# Runaway of a compensated diamond layer at fixed voltage: a wrong attempt and its repair

**The first calculation on this page is wrong.** It takes the full acceptor depth as the activation energy of a layer whose hole density rises with half that slope. Take working formulas from the section "Mended derivation".

## Model and conventions

We model a compensated, boron-doped diamond drift layer as a resistor at one uniform temperature $T$. It is held at a fixed voltage $V$ and cooled through a constant thermal resistance to a sink at $T_0$ = 300 K. Every entry in the table is assumed, so the results belong to this model.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Acceptor depth above the valence-band edge | $E_A$ | 0.37 eV |
| Acceptor density | $N_A$ | 1.0 × 10¹⁷ cm⁻³ |
| Compensating donor density | $N_D$ | 1.0 × 10¹³ cm⁻³ |
| Effective density of valence-band states | $N_V$ | 1.0 × 10¹⁹ cm⁻³ |
| Acceptor degeneracy factor | $g$ | 4 |
| Hole mobility | $\mu$ | 1000 cm²/(V s) |
| Thickness | $L$ | 20 µm |
| Area | $A$ | 1 mm² |
| Thermal resistance | $R_{\rm th}$ | 50 K/W |

The layer is neutral and ohmic, and its contacts have no resistance. Holes are non-degenerate, donors are fully ionised, and the conduction band is empty. We take $E_A$, $N_V$ and $\mu$ to be independent of temperature and field. Note the two symbols: $E_A$ is the depth of the level, and $E_a$ is the activation energy of the conductance.

With $q$ the elementary charge and $p$ the hole density, the conductance is

$$G=\frac{q\mu pA}{L}. \tag{1}$$

The density of ionised acceptors is $N_A/(1+p/K)$, with $K$ defined below. Neutrality sets it equal to $p+N_D$, which gives

$$\frac{p\,(p+N_D)}{N_A-N_D-p}=K(T),\qquad K(T)=\frac{N_V}{g}\,e^{-E_A/k_BT}. \tag{2}$$

The positive root is

$$p=\frac{2(N_A-N_D)K}{N_D+K+\sqrt{(N_D+K)^2+4(N_A-N_D)K}}. \tag{3}$$

For a heat capacity $C>0$ the heat balance is $C\,dT/dt=V^2G-(T-T_0)/R_{\rm th}$. Its steady states lie on the curve

$$V^2=\frac{T-T_0}{R_{\rm th}\,G(T)}. \tag{4}$$

A small displacement $\delta T$ from a steady state, at fixed $V$, obeys

$$C\,\frac{d\,\delta T}{dt}=-\frac{1-\lambda}{R_{\rm th}}\,\delta T,\qquad \lambda=(T-T_0)\,\frac{d\ln G}{dT}. \tag{5}$$

The state is stable when the loop gain $\lambda$ is below 1. Equation (4) also gives $d\ln V^2/dT=(1-\lambda)/(T-T_0)$, so the voltage has a maximum where $\lambda$ rises through 1. Above that voltage there is no nearby steady state and the temperature jumps. We call this turning point the onset of runaway.

## The wrong attempt

Results of the attempt carry the subscript w.

**Line 1.** At the sink temperature, (3) gives $p_{\rm amb}$ = 3.84 × 10¹⁴ cm⁻³, and (1) gives $G_{\rm amb}$ = 0.308 S.

**Line 2.** "The layer is compensated and freeing a hole costs $E_A$, so the conductance grows from its cold value as"

$$G_{\rm w}(T)=G_{\rm amb}\exp\left[\frac{E_A}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].\qquad\text{(wrong)}$$

**Line 3.** The loop gain is then $E_A(T-T_0)/(k_BT^2)$. It first reaches 1 at

$$T_{\rm w}=\frac{E_A}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E_A}}\right],$$

which is 324.5 K.

**Line 4.** At that temperature the exponent in line 2 equals $T_{\rm w}/T_0$. Equation (4) becomes

$$V_{\rm w}^2=\frac{(T_{\rm w}-T_0)\,e^{-T_{\rm w}/T_0}}{R_{\rm th}\,G_{\rm amb}}.$$

**Wrong answer:** runaway begins at 0.735 V, after a temperature rise of 24.5 K.

## The symptom

### The answer violates neutrality

Put the hole density of the attempt back into (2). Between $T_0$ and $T_{\rm w}$, line 2 multiplies $p$ by 2.95, to $p_{\rm w}$ = 1.13 × 10¹⁵ cm⁻³. The right side of (2) contains the same exponential and grows by the same factor. The left side, however, grows by a factor of 8.62. The ratio of the two sides, which has to be 1, is

$$\frac{\text{left}}{\text{right}}=\frac{p_{\rm w}+N_D}{p_{\rm amb}+N_D}\cdot\frac{N_A-N_D-p_{\rm amb}}{N_A-N_D-p_{\rm w}},$$

and this comes to 2.92. The attempt has more holes at its turning point than the acceptors can supply at that temperature. The same check passes at $T_0$, because line 2 was matched there. It therefore has to be made at the heated state.

### The predicted turning point is absent

The mismatch also shows in the current–voltage curve. Along the steady states, (4) and (5) give $d\ln G=\lambda\,(2\,d\ln V+d\ln G)$. With $I=GV$ this becomes

$$\frac{d\ln I}{d\ln V}=\frac{1+\lambda}{1-\lambda}. \tag{6}$$

At the onset of runaway the curve has a vertical tangent. Now solve (4) at $V=V_{\rm w}$ with the hole density (3). The layer settles 10.7 K above the sink, with $\lambda$ = 0.24 and a logarithmic slope of 1.63. At the supposed threshold the state is stable and the slope is finite.

## The faulty line

**Line 2 is at fault.** Line 1 is correct, and lines 3 and 4 follow from line 2. The loop gain depends on the slope of $\ln G$, and that slope has to be taken from (2).

Define the local activation energy as $E_{\rm loc}=k_BT^2\,d\ln G/dT$. Since $G\propto p$, the logarithmic derivative of (2) reads

$$\left[1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}\right]\frac{d\ln p}{dT}=\frac{E_A}{k_BT^2},$$

so that

$$E_{\rm loc}=\frac{E_A}{1+\dfrac{p}{p+N_D}+\dfrac{p}{N_A-N_D-p}}. \tag{7}$$

When most of the uncompensated acceptors are still neutral, $p\ll N_A-N_D$, there are two limits.

- **Full slope, $p\ll N_D$.** The donors fix the density of ionised acceptors. Equation (2) gives $p\simeq K(N_A-N_D)/N_D$, and $E_{\rm loc}\simeq E_A$.
- **Half slope, $p\gg N_D$.** The density of ionised acceptors follows the hole density, so the left side of (2) is quadratic in $p$. Then $p\simeq\sqrt{K(N_A-N_D)}$, and $E_{\rm loc}\simeq E_A/2$.

The presence of donors thus does not settle the slope: their density has to be compared with the hole density. Line 1 already held the information needed, since $p_{\rm amb}/N_D$ = 38.4 and $p_{\rm amb}/(N_A-N_D)$ = 0.0038. The layer is in the half-slope regime, and (7) gives $E_{\rm loc}$ = 0.187 eV at the sink temperature.

## Mended derivation

### Onset for any constant activation energy

Let $G=G_0\,e^{-E_a/k_BT}$ with constant $G_0$ and $E_a>0$. The loop gain is $\lambda=E_a(T-T_0)/(k_BT^2)$, and the condition $\lambda=1$ is the quadratic

$$T^2-\frac{E_a}{k_B}\,(T-T_0)=\left(T-\frac{E_a}{2k_B}\right)^2+\frac{E_a}{k_B}\left(T_0-\frac{E_a}{4k_B}\right)=0. \tag{8}$$

The expression on the left equals $T^2(1-\lambda)$. If $E_a<4k_BT_0$, it is positive at every temperature. The voltage (4) then rises monotonically with $T$, every steady state is stable, and **there is no thermal jump at any voltage**. At $E_a=4k_BT_0$ the two roots merge and the curve is still monotonic.

If $E_a>4k_BT_0$, there are two roots, and the states between them are unstable. A layer brought up from zero voltage meets the lower root first:

$$\boxed{T_c=\frac{E_a}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E_a}}\right]} \tag{9}$$

Equation (4) gives the voltage at that point:

$$\boxed{V_c^2=\frac{(T_c-T_0)\,e^{E_a/k_BT_c}}{R_{\rm th}\,G_0}} \tag{10}$$

By (8), $T_c-T_0=k_BT_c^2/E_a$, and hence $(E_a/k_B)(1/T_0-1/T_c)=T_c/T_0$. In terms of the cold conductance $G_{\rm amb}=G_0e^{-E_a/k_BT_0}$, equation (10) is

$$V_c^2=\frac{k_BT_c^2\,e^{-T_c/T_0}}{E_a\,R_{\rm th}\,G_{\rm amb}}. \tag{11}$$

### Application to the layer

In the half-slope regime $E_a=E_A/2$ = 0.185 eV. The condition for a jump becomes $E_A>8k_BT_0$ = 0.207 eV, which the assumed depth satisfies.

We match the law to the cold conductance of line 1, so that the two calculations start from the same state. This gives $G_0$ = 395 S. Equations (9) and (10) then yield

**$T_c$ = 360.6 K and $V_c$ = 1.09 V.**

The regime has to hold over the whole temperature rise. By (7), $p$ increases with $T$, so $p\gg N_D$ remains satisfied. At $T_c$, equation (3) gives $p/(N_A-N_D)$ = 0.013, so most acceptors are still neutral.

The upper root of (8), $E_a/k_B-T_c$, is 1786 K. There the half-slope law would give $p$ = 1.5 × 10¹⁷ cm⁻³, more than $N_A$. That root lies outside the regime, so this derivation locates the onset of the jump and does not give its final temperature.

## Size of the error

The last column below comes from solving $\lambda=1$ numerically with (3) and (7), without either limiting slope. The power at onset is the temperature rise divided by $R_{\rm th}$.

| At onset | Wrong attempt | Mended, $E_a=E_A/2$ | From (3) and (7) |
|---|---|---|---|
| Temperature (K) | 324.5 | 360.6 | 360.8 |
| Temperature rise (K) | 24.5 | 60.6 | 60.8 |
| Voltage (V) | 0.735 | 1.088 | 1.085 |
| Power (W) | 0.491 | 1.21 | 1.22 |

The mended voltage differs from the numerical one by 0.22%. Relative to the mended result, the attempt puts the onset 36.0 K too low, **the voltage 32% too low** and the power 59% too low.

Writing (11) once for $E_A$ and once for $E_A/2$ gives the voltage ratio in closed form:

$$\frac{V_{\rm w}}{V_c}=\frac1{\sqrt2}\,\frac{T_{\rm w}}{T_c}\,\exp\left(\frac{T_c-T_{\rm w}}{2T_0}\right). \tag{12}$$

Its value here is 0.676. It is a function of $E_A/k_BT_0$, and the mobility, geometry and thermal resistance have cancelled. As $E_A/k_BT_0\to\infty$, both temperatures tend to $T_0$ and the ratio tends to $1/\sqrt2$. A deeper level therefore does not remove the error while the half-slope regime holds.

Compared with the steady-state voltage (4) from the full hole density (3), the mended curve is almost identical, while the attempt turns over too early; all three are plotted against $T$ for $N_D$ = 1.0 × 10¹³ cm⁻³, $R_{\rm th}$ = 50 K/W and the same cold conductance. Each maximum is a predicted onset of runaway, at 324.5 K and 0.735 V for the attempt and at 360.6 K and 1.09 V for the mended law. The full curve is still rising where it crosses the horizontal line at $V_{\rm w}$, only 10.7 K above the sink, so the layer is stable there.

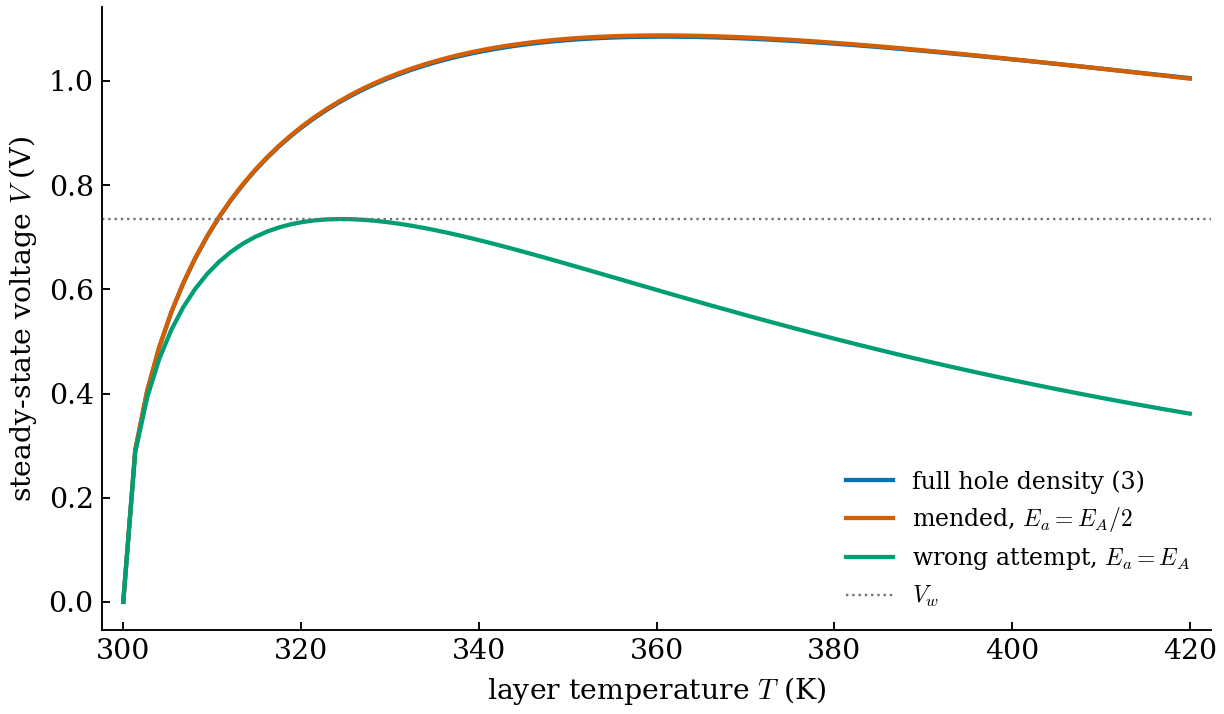

The direction of the error depends on the matching in line 2. If you keep the mended $G_0$ and insert $E_A$ into (9) and (10), the cold conductance is also too small, by a factor $e^{E_A/2k_BT_0}$. The predicted voltage is then $V_{\rm w}\,e^{E_A/4k_BT_0}$ = 26.3 V, which is 24 times too high.

## Dependence on compensation

The next table repeats the comparison for three further assumed donor densities, with the other parameters unchanged. In each row the attempt is matched to that layer's own cold conductance. The onset values $T_{\rm n}$ and $V_{\rm n}$ are the numerical ones from (3), (4) and (7).

| $N_D$ (cm⁻³) | $p_{\rm amb}/N_D$ | $E_{\rm loc}(T_0)/E_A$ | $T_{\rm n}$ (K) | $V_{\rm n}$ (V) | $V_{\rm w}/V_{\rm n}$ |
|---|---|---|---|---|---|
| 1.0 × 10¹³ | 38.4 | 0.505 | 360.8 | 1.09 | 0.677 |
| 1.0 × 10¹⁴ | 3.42 | 0.563 | 357.6 | 1.10 | 0.705 |
| 1.0 × 10¹⁵ | 0.133 | 0.894 | 334.2 | 1.38 | 0.906 |
| 1.0 × 10¹⁶ | 0.00137 | 0.998 | 324.7 | 3.90 | 0.999 |

In the last row $p\ll N_D$ and $p\ll N_A-N_D$. That layer has an activation energy of 0.369 eV, and the full depth gives its onset voltage with an error of 0.15%. Line 2 is thus the law for $p\ll N_D$ and $p\ll N_A-N_D$, and the slip was to apply it where $p\gg N_D$.

The denominator of (7) increases with $p$, so $E_{\rm loc}$ falls as the layer warms. Above $T_0$ the loop gain is therefore smaller than it would be with the constant activation energy $E_a=E_{\rm loc}(T_0)$. For a new layer that meets the premises of the model, first evaluate (7) at $T_0$. If $E_{\rm loc}(T_0)\le 4k_BT_0$, there is no jump. Otherwise, (9) with this $E_a$ gives a lower bound on the temperature of any onset. To locate the onset, solve $(T-T_0)\,E_{\rm loc}(T)=k_BT^2$ for the lowest root above $T_0$ at which $\lambda$ rises through 1, and take the voltage from (4). If there is no such root, there is no jump.